# Projecting along a slant

In a crystal model with an impurity, an electron state is shared out among several wavevectors. Each share is a weight $W = y\cdot(p\,y)$, where the unit vector $y$ stands for the state and the projector $p$ picks out the part belonging to one wavevector. When the atomic orbitals overlap, $p$ may project along a slant instead of at right angles. In a plane that shows this,

$$p\,y=(y_1+b\,y_2,\;0),$$

and the number $b$ measures the slant.

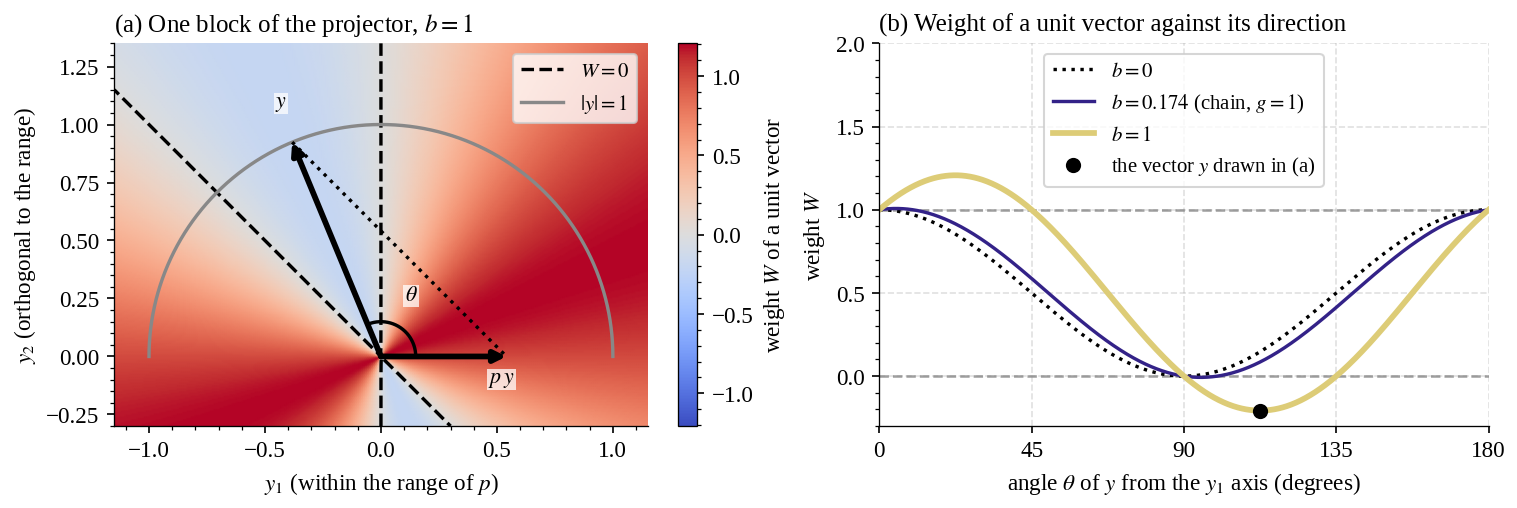

In panel (a), follow the dotted line from the tip of $y$ down to the horizontal axis. It lands on the far side of the origin, so $y$ and its own projection form an obtuse angle. Reading the arrow tips gives $W\approx(-0.38)(0.54)\approx-0.21$, the height of the black dot in panel (b).

The two dashed lines enclose all such directions, and each has its own reason for $W=0$. On the vertical line, $p\,y$ is perpendicular to $y$. The slanted line runs parallel to the dotted one: a vector lying on it is carried straight to the origin, so $p\,y=0$. This line leans away from the vertical by an angle whose tangent is $b$. You can check that with the two zeros of the yellow curve.

As $b$ shrinks, the lines close like scissors. At $b=0$ they coincide, the projection is perpendicular, and $W=\cos^2\theta$ is never negative.

What balances a negative share? The rest of the state, $y-p\,y$, has weight $1-W$, here about $1.21$. The total is still exactly 1, but the separate shares can't be read as probabilities.

The value $b=1$ was chosen to make the wedge wide. For a computed model chain of six cells with one impurity, $b=0.174$ at the wavevector labelled $g=1$, and the dark blue curve barely dips below zero. None of that chain's energy eigenstates has a negative weight; only other combinations of its orbitals do.